# g-ology flow and the breakdown of perturbation theory in one dimension

## Model and conventions

Spin-1/2 electrons move on a chain of lattice constant $a$. Near the Fermi points $\pm k_F$ they form right movers $R$ and left movers $L$, whose energies, measured from the Fermi level, are

$$\xi_R(k)=\hbar v_F(k-k_F),\qquad \xi_L(k)=-\hbar v_F(k+k_F).$$

States with $|\xi|<E_0$ are kept. The interaction is

$$H_{\rm int}=\int dx\sum_{\sigma\sigma'}\left[g_1R^\dagger_\sigma L^\dagger_{\sigma'}R_{\sigma'}L_\sigma+g_2R^\dagger_\sigma L^\dagger_{\sigma'}L_{\sigma'}R_\sigma\right].$$

Here $g_1$ is backscattering, with momentum transfer near $2k_F$, and $g_2$ is forward scattering, with momentum transfer near zero. Positive values are repulsive. The model has no scattering within one branch and no umklapp term. Momentum conservation forbids two-electron umklapp when $4k_F$ differs from each multiple of $2\pi/a$ by more than $4E_0/\hbar v_F$, which is the meaning of "away from half filling" on this page.

The dimensionless couplings are

$$y_i=\frac{g_i}{\pi\hbar v_F}.$$

The renormalisation group lowers the cutoff to $E=E_0e^{-l}$ and adjusts the couplings so that low-energy amplitudes stay the same. A bar marks an initial value: $\bar y_i=y_i(0)$. We assume $|y_i|\ll1$, work to second order in the running couplings, and keep the terms that grow with $l$ (logarithmic accuracy).

## Problem 1. Two equal logarithms

*Evaluate the static loop of an $R$–$L$ particle pair with total momentum zero, and that of an $R$ particle and an $L$ hole with total momentum $2k_F$.*

**Solution.** With $f$ the Fermi function at temperature $T$, the loops per spin configuration are

$$\Pi_{pp}=\int\frac{dk}{2\pi}\,\frac{1-f(\xi_R(k))-f(\xi_L(-k))}{\xi_R(k)+\xi_L(-k)},$$

$$\Pi_{ph}=\int\frac{dk}{2\pi}\,\frac{f(\xi_L(k-2k_F))-f(\xi_R(k))}{\xi_R(k)-\xi_L(k-2k_F)}.$$

The dispersion gives $\xi_L(-k)=\xi_R(k)$ and $\xi_L(k-2k_F)=-\xi_R(k)$. Both integrands therefore equal $[1-2f(\xi)]/2\xi$ with $\xi=\xi_R(k)$. For a cutoff $E\gg k_BT$,

$$\Pi_{pp}=\Pi_{ph}=\frac{1}{2\pi\hbar v_F}\int_0^E\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}=\frac{1}{2\pi\hbar v_F}\ln\frac{2e^{\gamma_E}E}{\pi k_BT},$$

where $\gamma_E$ is Euler's constant. The shell between $Ee^{-dl}$ and $E$ contributes to each loop

$$d\Pi=\frac{dl}{2\pi\hbar v_F}.\tag{1}$$

The two channels are equally singular, so both enter the flow. Temperature cuts off the logarithm, and to logarithmic accuracy we stop the flow at $l_T=\ln(E_0/k_BT)$.

## Problem 2. Charge and spin couplings

*Write the interaction as a matrix in the spins of the two electrons, and split it into charge and spin parts.*

**Solution.** Anticommuting the two annihilation operators of the $g_1$ term gives

$$H_{\rm int}=\int dx\sum_{\alpha\beta\mu\nu}\Gamma_{\alpha\beta,\mu\nu}R^\dagger_\alpha L^\dagger_\beta L_\nu R_\mu,\qquad \Gamma=g_2\mathbb 1-g_1P.$$

The matrix $P_{\alpha\beta,\mu\nu}=\delta_{\alpha\nu}\delta_{\beta\mu}$ exchanges the spins, with $P^2=\mathbb 1$ and $\mathrm{tr}\,P=2$. In Pauli matrices, $P=\tfrac12(\mathbb 1+\boldsymbol\sigma_R\cdot\boldsymbol\sigma_L)$. Define the density $\rho_R=R^\dagger R$ and the spin density $\mathbf J_R=\tfrac12R^\dagger\boldsymbol\sigma R$, and likewise for $L$. Then

$$H_{\rm int}=\pi\hbar v_F\int dx\left[\tfrac12y_c\,\rho_R\rho_L-2y_1\,\mathbf J_R\cdot\mathbf J_L\right],\qquad y_c=2y_2-y_1.\tag{2}$$

Thus $y_c$ couples the charge densities and $y_1$ couples the spin densities.

## Problem 3. The flow equations

*Eliminate one shell and find the change of $y_1$ and $y_2$.*

**Solution.** At second order the $R$–$L$ vertex is corrected by the two loops of Problem 1. A loop with both lines on one branch would need a vertex with four legs on that branch, which the model lacks.

In the particle–particle channel, second-order perturbation theory gives $-\Gamma^2\,d\Pi$, with

$$\Gamma^2=(g_1^2+g_2^2)\mathbb 1-2g_1g_2P.$$

For the particle–hole channel, introduce hole operators by $L_\nu=h^\dagger_\nu$. Putting them in normal order reverses the sign of the interaction and interchanges the two $L$ indices. The particle and the hole therefore interact through $-\Gamma^t$, where $(\Gamma^t)_{\alpha\nu,\mu\beta}=\Gamma_{\alpha\beta,\mu\nu}$. The same second-order formula gives $d(-\Gamma^t)=-(\Gamma^t)^2\,d\Pi$.

The matrix $Q=P^t$ has the elements $\delta_{\alpha\nu}\delta_{\mu\beta}$, so $Q^2=2Q$ and

$$(\Gamma^t)^2=g_2^2\mathbb 1+2(g_1^2-g_1g_2)Q.$$

Interchanging the indices back turns $Q$ into $P$. The sum of the two channels is

$$d\Gamma=\left[g_2^2\mathbb 1+2(g_1^2-g_1g_2)P-\Gamma^2\right]d\Pi=g_1^2\,(2P-\mathbb 1)\,d\Pi.$$

The terms in $g_2^2$ and $g_1g_2$ have cancelled between the channels. Comparing with $d\Gamma=dg_2\,\mathbb 1-dg_1P$ and using (1),

$$\boxed{\frac{dy_1}{dl}=-y_1^2,\qquad\frac{dy_2}{dl}=-\frac12y_1^2.}\tag{3}$$

## Problem 4. Solution of the flow

*Solve (3), and find where the expansion in the initial coupling stops converging.*

**Solution.** By (3), $d(y_1-2y_2)/dl=0$: away from half filling the charge coupling $y_c$ is an invariant. The first equation reads $d(1/y_1)/dl=1$, so

$$y_1(l)=\frac{\bar y_1}{1+\bar y_1l},\qquad y_2(l)=\frac{y_c+y_1(l)}{2}.\tag{4}$$

Expansion in $\bar y_1$ gives the leading logarithms of ordinary perturbation theory,

$$y_1(l)=\bar y_1\sum_{n=0}^\infty(-\bar y_1l)^n.$$

This geometric series converges for $|\bar y_1|l<1$. For either sign of $\bar y_1\neq0$, it therefore fails at and below the energy

$$E_*=E_0\,e^{-1/|\bar y_1|}.\tag{5}$$

- For $\bar y_1>0$, the sum (4) passes smoothly through $E_*$, where $y_1=\bar y_1/2$. At large $l$, $y_1\simeq1/l$ tends to zero and $y_2$ tends to $y_c/2$. The flow ends on the line of fixed points $y_1=0$.
- For $\bar y_1<0$, the sum has a pole at $E_*$. The coupling reaches $y_1=-1$ at $l=1/|\bar y_1|-1$, that is at the energy $E_1=e\,E_*$. The weak-coupling premise requires $E\gg E_1$.

## Problem 5. The quasiparticle weight

*Find the flow of the weight $Z=(1-\partial\Sigma/\partial\omega)^{-1}$ of a right mover at $k_F$. Here $\Sigma$ is the self-energy at zero temperature, and the energy $\omega$ is taken to zero.*

**Solution.** The first-order self-energy is independent of $\omega$ and is absorbed in the chemical potential. At second order the electron moves to $k_F+q$, with $q>0$, and creates a left-moving particle–hole pair of momentum $-q$. The electron and the pair each carry the energy $\hbar v_Fq$. Per unit length there are $q/2\pi$ such pairs for each spin configuration. The spin sum at fixed incoming spin is

$$W=\tfrac12\mathrm{tr}\,\Gamma^2=2(g_1^2-g_1g_2+g_2^2).$$

The corresponding process with two holes and one particle has its pole at the opposite energy. Together they give

$$\Sigma(\omega)=W\int\frac{dq}{2\pi}\,\frac{q}{2\pi}\left[\frac{1}{\omega-2\hbar v_Fq}+\frac{1}{\omega+2\hbar v_Fq}\right].$$

One shell has $dq/q=dl$ and contributes $-W\,dl/(8\pi^2\hbar^2v_F^2)$ to $\partial\Sigma/\partial\omega$ at $\omega=0$. The weights of successive shells multiply, each taken with the running couplings, so

$$\boxed{\frac{d\ln Z}{dl}=-\frac14\left(y_1^2-y_1y_2+y_2^2\right)=-\frac{y_c^2}{16}-\frac{3y_1^2}{16}.}\tag{6}$$

Rescaling the four legs of the vertex by $\sqrt Z$ changes the couplings at third order, which leaves (3) intact at second order.

By (3), the integral of $y_1^2$ over $l$ is $\bar y_1-y_1(l)$. With $Z(0)=1$,

$$Z(l)=\exp\left[-\theta l-\frac{3}{16}\big(\bar y_1-y_1(l)\big)\right],\qquad\theta=\frac{y_c^2}{16}.\tag{7}$$

For $\bar y_1\ge0$ and large $l$ this becomes

$$Z\simeq e^{-3\bar y_1/16}\left(\frac{E}{E_0}\right)^\theta.$$

A Fermi liquid requires a nonzero weight as $E\to0$. For $\bar y_1\ge0$ and $y_c\neq0$ the weight vanishes as a power of the energy, so the chain is no Fermi liquid although its couplings stay small.

## Problem 6. The spin gap

*For $\bar y_1<0$, identify the sector that flows to strong coupling and find how its energy scale depends on $\bar y_1$.*

**Solution.** For linear branches the kinetic energy separates into commuting charge and spin parts (spin–charge separation). By (2) the interaction separates in the same way, and the growing coupling $y_1$ belongs to the spin part. That part is the SU(2) chiral Gross–Neveu model. We use the known result of its Bethe-ansatz solution, due to Andrei and Lowenstein, that its spin excitations have a gap $\Delta_s$ for $y_1<0$.

The flow fixes the scale of this gap. Dimensional analysis gives $\Delta_s=E\,\phi(y_1)$ with a dimensionless function $\phi$, and a physical energy cannot depend on $l$. To see what the second-order flow determines, allow a next term with an unspecified constant $b$, so that $dy_1/dl=-y_1^2+by_1^3$. The condition $d\Delta_s/dl=0$ becomes

$$\frac{d\ln\phi}{dy_1}=-\frac{1}{y_1^2(1-by_1)},$$

with the solution

$$\ln\phi=\frac1{y_1}-b\ln|y_1|+b\ln(1-by_1)+\text{const}.$$

Evaluating at $l=0$ for small negative $\bar y_1$,

$$\ln\frac{E_0}{\Delta_s}=\frac1{|\bar y_1|}+b\ln|\bar y_1|+O(1).$$

The second-order flow thus determines the leading term of the exponent, and higher orders enter the prefactor. In this sense

$$\boxed{\Delta_s\sim E_*=E_0\,e^{-1/|\bar y_1|}.}\tag{8}$$

Every derivative of this function vanishes as $\bar y_1\to0^-$, so no finite order of perturbation theory produces the gap.

## Problem 7. Model chains of the TTF-TCNQ kind

*Model a charge-transfer chain compound by independent donor and acceptor stacks. The acceptor band holds $n=\nu_0$ electrons per molecule and the donor band $n=2-\nu_0$. Both have the dispersion $-2t\cos ka$, an on-site repulsion $U$ and a nearest-neighbour repulsion $U_1$.*

*All parameters are assumed, and the results are those of the model: $\nu_0$ = 0.6, $t$ = 0.2 eV, $U$ = 0.2 eV, $U_1$ = 0.05 eV and $E_0$ = 0.1 eV. In case A there is no further interaction. In case B an instantaneous attraction of assumed strength $U_a$ = 0.4 eV acts at momentum transfer $2k_F$ and not at zero. Take the first-order amplitudes as $g_1$ and $g_2$ at the cutoff $E_0$, and follow both cases on cooling.*

**Solution.** The band gives $k_Fa=\pi n/2$ and $\hbar v_F=2ta\sin k_Fa$. The Fourier transform of the repulsion is $a(U+2U_1\cos qa)$. Evaluating it at $q=2k_F$ and $q=0$, and adding $-aU_a$ to $g_1$, gives

$$\bar y_1=\frac{U+2U_1\cos\pi\nu_0-U_a}{2\pi t\sin(\pi\nu_0/2)},\qquad\bar y_2=\frac{U+2U_1}{2\pi t\sin(\pi\nu_0/2)},$$

with $U_a=0$ in case A. These expressions are unchanged by $\nu_0\to2-\nu_0$, so they hold for both stacks. Their denominator is 1.02 eV.

The multiple of $2\pi/a$ nearest to $4k_F$ is $2\pi/a$ itself. The mismatch $\hbar v_F|4k_F-2\pi/a|$ = 0.813 eV exceeds $4E_0$ = 0.40 eV, so both stacks are away from half filling. Equations (2), (5) and (7) give:

| Case | $\bar y_1$ | $\bar y_2$ | $y_c$ | $\theta$ | $E_*$ (meV) |
|---|---|---|---|---|---|
| A | 0.166 | 0.295 | 0.424 | 0.0112 | 0.245 |
| B | −0.227 | 0.295 | 0.817 | 0.0417 | 1.22 |

Stopping the flow (4) and (7) at $l_T$ gives:

| $T$ (K) | $l_T$ | $y_1$, A | $Z$, A | $y_1$, B | $Z$, B |
|---|---|---|---|---|---|
| 300 | 1.35 | 0.136 | 0.979 | −0.328 | 0.927 |
| 150 | 2.05 | 0.124 | 0.970 | −0.424 | 0.885 |
| 75 | 2.74 | 0.114 | 0.960 | −0.601 | 0.832 |

In case A the backscattering is repulsive and decreases on cooling. The series in $\bar y_1$ stops converging at $E_*/k_B$ = 2.8 K, while the summed flow continues to the fixed point $y_1=0$, $y_2$ = 0.212. The weight tends to zero with the exponent $\theta$ of the first table. By (7) it reaches 1/2 when the cutoff lies 26 decades below $E_0$.

The initial backscattering changes sign at $U_a=U+2U_1\cos\pi\nu_0$, which is 0.169 eV, and case B lies beyond this threshold. Its second-order flow reaches $y_1=-1$ at $E_1/k_B$ = 39 K, below the three tabulated temperatures. The charge coupling stays at $y_c$ = 0.817, while the spin sector flows to strong coupling. By (8), each stack of case B has a spin gap whose exponential scale is $E_*$ = 1.2 meV, or $E_*/k_B$ = 14 K.

The two cases move apart on cooling: the repulsive backscattering of case A decreases slowly, while the attraction of case B grows ever faster and reaches $y_1=-1$ at $E_1/k_B$ = 39 K, where weak coupling no longer holds. The figure shows the summed flow (4) at $l_T=\ln(E_0/k_BT)$, with $E_0$ = 0.1 eV and $\bar y_1$ = 0.166 (A) or −0.227 (B), together with the first two terms of its series, $\bar y_1(1-\bar y_1l_T)$. The truncated series overestimates the decrease in case A and misses most of the growth in case B.

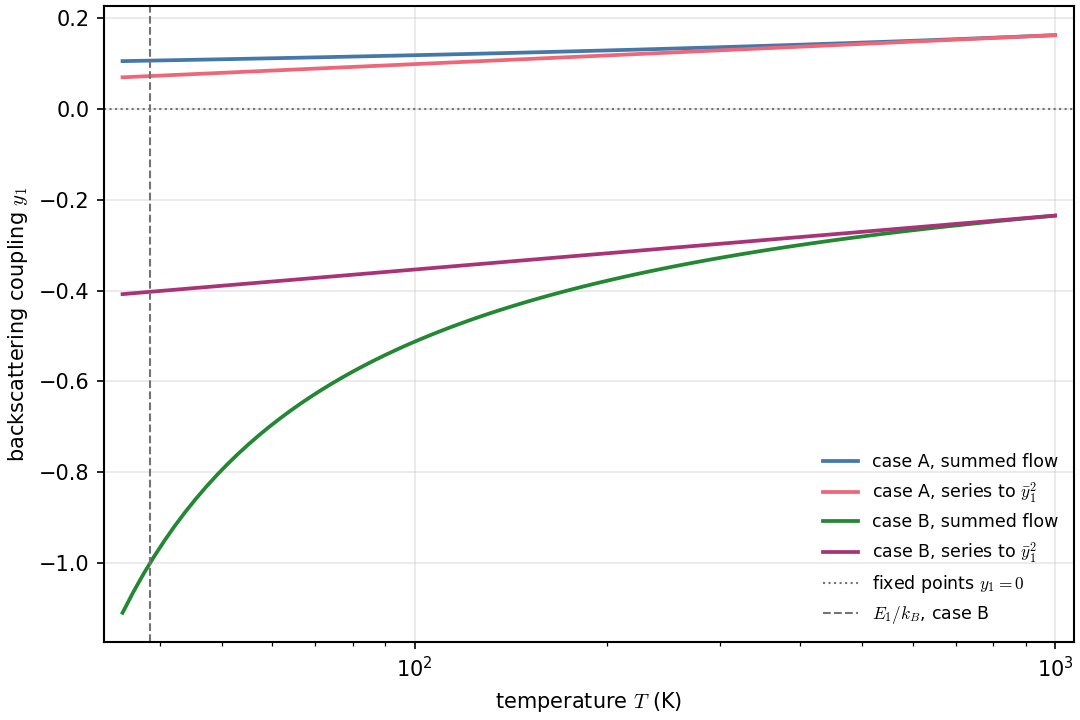

